WHISKER FED BY UNIFORMLY GENERATED STRAIN: STRESS PROFILE AND GROWTH RATE

QUESTION

A tin-copper finish of thickness h is bonded to a rigid substrate. Growth of intermetallic inside the finish generates strain at a uniform rate. A single cylindrical whisker of radius a stands at the centre of a circular catchment of radius b, and tin diffuses through the finish to its root.

(i) Find the steady compressive stress as a function of the distance r from the whisker axis.
(ii) Find the growth speed v of the whisker.
(iii) Find the mean stress in the catchment and verify the energy balance.
(iv) Evaluate the results for a model finish with catchments of radius 40 µm.

CONVENTIONS

The compressive stress p is positive in compression. It acts equally in all directions in the plane of the film, so the in-plane normal stress is −p. The radial coordinate r points away from the whisker, and a flux towards the whisker is negative.

The areal strain rate e is the rate at which the film would increase its area, per unit area, if it were free of the substrate and of stress. It is measured per second. Ω is the volume per tin atom, k_B is Boltzmann's constant, T is the temperature, and ln is the natural logarithm.

PREMISES

P1. Strains are small, h is treated as constant, and all fields depend on r alone.

P2. The rate e has the same value everywhere in the ring a < r < b. No strain is generated in the column r < a beneath the whisker.

P3. The substrate holds the total areal strain of the film at zero at every point. It also supplies the shear traction that balances the radial gradient of p.

P4. Tin atoms leave and join the film at grain boundaries perpendicular to its plane. These boundaries carry the normal pressure p. Terms quadratic in stress are omitted from the chemical potential.

P5. Tin moves down the gradient of its chemical potential with a constant effective diffusivity D_eff. This diffusivity refers to the full film cross-section and to a density 1/Ω of tin atoms.

P6. The state is steady: p does not change with time, and the stress at the root has a fixed value p(a).

P7. No tin crosses the outer edge r = b.

P8. All tin arriving at r = a enters the whisker, whose radius stays constant and whose volume per atom is also Ω.

SOLUTION

Step 1. Driving force

To insert one atom into a boundary under pressure p, the volume Ω must be opened against that pressure. This costs the work Ωp. By P4 the chemical potential is therefore

μ = μ₀ + Ωp, (1)

where μ₀ is the value at zero stress. Tin under higher compression has the higher chemical potential.

Step 2. Flux

Let J be the number of atoms crossing unit area of film cross-section per unit time in the direction of increasing r. The mobility relation of P5 is

J = −[D_eff/(Ω k_B T)] dμ/dr.

Equation (1) gives dμ/dr = Ω dp/dr, so

J = −[D_eff/(k_B T)] dp/dr.

Each atom carries the volume Ω. The volume flux q = ΩJ is therefore

q = −K dp/dr, with K = D_eff Ω/(k_B T). (2)

Step 3. Strain balance

Three contributions to the areal strain add up to zero at each point by P3: the elastic strain, the generated strain, and the strain from removal of tin.

When tin leaves a boundary perpendicular to the film plane, it removes a slab that extends through the full thickness h. The fraction of area removed thus equals the fraction of volume removed. In radial geometry the volume removed per unit film volume and unit time is the divergence (1/r) d(rq)/dr.

Let c be the elastic areal compression, counted positive. The elastic areal strain is −c, and the sum of the three rates is

−dc/dt + e − (1/r) d(rq)/dr = 0.

In the steady state p is constant in time, so c is constant too and dc/dt = 0. Hence

(1/r) d(rq)/dr = e. (3)

Diffusion carries away volume at the rate at which strain generation demands room.

Step 4. First integration

Multiply (3) by r and integrate from r to b:

b q(b) − r q(r) = e(b² − r²)/2.

P7 gives q(b) = 0. Therefore

q(r) = −e(b² − r²)/(2r). (4)

For a ≤ r < b this is negative, so tin flows towards the whisker. The flow through a circle of radius r carries the volume generated between that circle and the outer edge.

Step 5. Second integration

Insert (4) into (2) and solve for the stress gradient:

dp/dr = −q/K = [(e/2)/K] (b² − r²)/r. (5)

The gradient is positive for a ≤ r < b and vanishes at r = b. Compression therefore rises all the way from the root to the edge of the catchment.

Integrate from the root to r, with s as the variable of integration:

p(r) − p(a) = [(e/2)/K] ∫ from a to r of (b²/s − s) ds.

The first term of the integrand gives b² ln(r/a). The second gives −(r² − a²)/2. With K from (2), the stress profile is

p(r) − p(a) = [(e/2) k_B T/(D_eff Ω)] [b² ln(r/a) − (r² − a²)/2], for a ≤ r ≤ b. (6)

The two constants of integration have been fixed by the zero flux at b and the stress at a, so the solution is unique under the stated premises.

At the outer edge the rise reaches its maximum:

p(b) − p(a) = [(e/2) k_B T/(D_eff Ω)] [b² ln(b/a) − (b² − a²)/2]. (7)

Step 6. Whisker growth

The root is surrounded by a cylindrical surface of area 2πah. The volume entering it per unit time is −2πah q(a), where the minus sign converts the inward flux to a positive inflow. From (4),

−2πah q(a) = 2πah · e(b² − a²)/(2a) = πeh(b² − a²).

By P8 this inflow lengthens a cylinder of cross-section πa² at speed v:

πa² v = πeh(b² − a²).

Division by πa² gives

v = e h (b² − a²)/a². (8)

As an independent count, the film ring has volume πh(b² − a²), and each unit of its volume expels volume at the rate e. The product is the same inflow.

D_eff does not appear in (8). At fixed e, doubling D_eff halves the stress rise in (6) and leaves v unchanged. In the steady state the generation rate sets the growth speed, while the diffusivity sets the stress difference needed to transport the tin.

Step 7. Mean stress

The area-weighted mean of the stress rise over the ring is

⟨p⟩ − p(a) = [2/(b² − a²)] ∫ from a to b of [p(r) − p(a)] r dr.

Two integrals are needed. Integration by parts gives

∫ from a to b of r ln(r/a) dr = (b²/2) ln(b/a) − (b² − a²)/4.

The substitution u = r² − a² gives

∫ from a to b of r(r² − a²)/2 dr = (b² − a²)²/8.

Multiply the first integral by b², subtract the second, and multiply the difference by the factor that stands before the integral in the mean. The terms without a logarithm combine to −b²/2 − (b² − a²)/4 = −(3b² − a²)/4. Thus

⟨p⟩ − p(a) = [(e/2) k_B T/(D_eff Ω)] [b⁴ ln(b/a)/(b² − a²) − (3b² − a²)/4]. (9)

Step 8. Energy balance

The generated strain works against the pressure p. Its areal rate e is shared equally by two perpendicular in-plane directions, so the power per unit film volume is p(e/2) + p(e/2) = pe.

Diffusion dissipates the power −J dμ/dr per unit volume. By (1) and (2) this equals −q dp/dr = q²/K.

Write Δp = p(r) − p(a) and replace e by the divergence in (3). The power delivered against the excess stress is

2πh ∫ from a to b of e Δp r dr = 2πh ∫ from a to b of Δp [d(rq)/dr] dr.

Integrate by parts. The boundary term rqΔp vanishes at r = b because q(b) = 0, and at r = a because Δp = 0 there. The remainder is

−2πh ∫ from a to b of r q (dp/dr) dr = 2πh ∫ from a to b of (q²/K) r dr.

This is the total diffusive dissipation. The remaining part of the power, from the uniform pressure p(a), is p(a)πeh(b² − a²) = p(a)πa²v. It is the work rate delivered at the root as volume enters the whisker against the pressure p(a). The energy account is closed.

NUMERICAL ILLUSTRATION

The finish is a model system at T = 300 K with catchment radius b = 40 µm. The other parameters are assumed:

whisker radius a = 1.5 µm (assumed)
film thickness h = 5 µm (assumed)
volume per mobile atom Ω = 27 Å³ (assumed)
effective diffusivity D_eff = 2 × 10⁻¹⁶ m²/s (assumed)
areal strain rate e = 5 × 10⁻⁹ 1/s (assumed)

Prefactor of the stress profile:

k_B T/Ω = 153 MPa

(e/2) k_B T/(D_eff Ω) = 0.00192 MPa/µm²

Stress above the root value, from (6):

r = 5 µm: p(r) − p(a) = 3.67 MPa
r = 10 µm: p(r) − p(a) = 5.73 MPa
r = 20 µm: p(r) − p(a) = 7.57 MPa
r = 40 µm: p(r) − p(a) = 8.54 MPa

Half of the full rise is reached where the bracket in (6) equals half its value at r = b. Numerical solution gives r = 6.10 µm, which is less than one quarter of the catchment radius. The mean rise from (9) is 7.79 MPa, or 0.912 of the rise at the edge.

The compressive stress climbs steeply close to the whisker and levels off towards the edge of the catchment. The curve is the rise p(r) − p(a) from (6) at T = 300 K, with a = 1.5 µm, b = 40 µm and the values of Ω, D_eff and e listed above. The vertical line marks the radius at which half of the full rise is reached, and the horizontal line marks the mean rise over the ring.

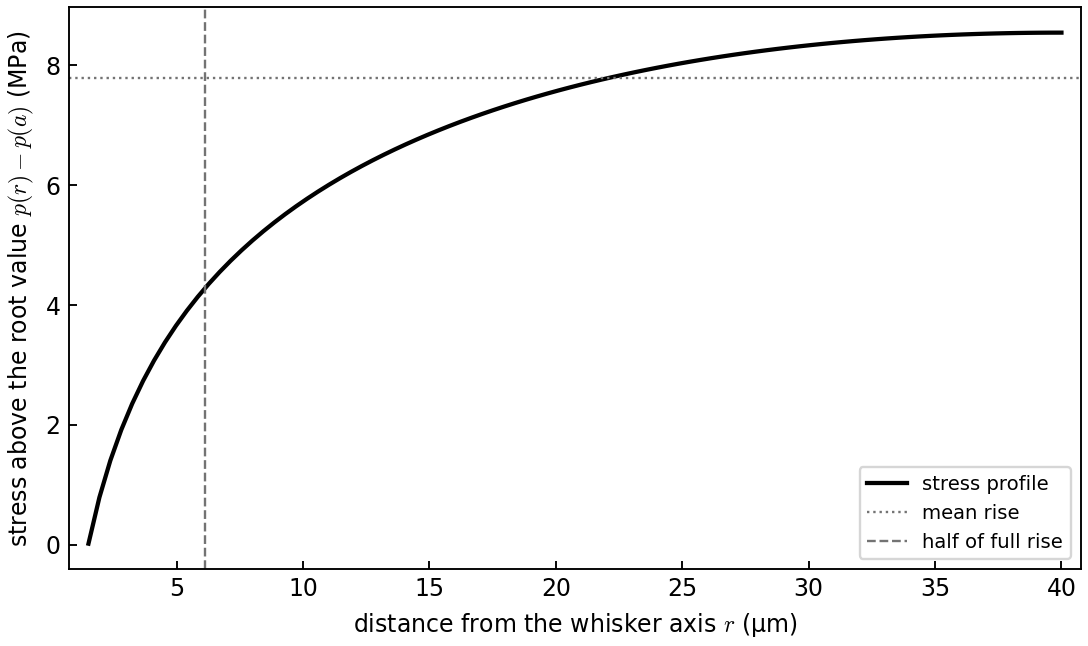

Growth speed, from (8):

v = 0.0178 nm/s

During a period of 10⁶ s at this constant speed, the whisker lengthens by

vt = 17.8 µm.

In the same period the areal strain generated in the film is et = 0.500 %. The ratio of ring area to whisker cross-section, (b² − a²)/a² = 710, converts this strain into the whisker length when multiplied by h.

ANSWER

The stress profile is (6) and the growth speed is (8). For the model finish, the compressive stress at the catchment edge exceeds the root stress by 8.54 MPa, and the whisker grows at 0.0178 nm/s.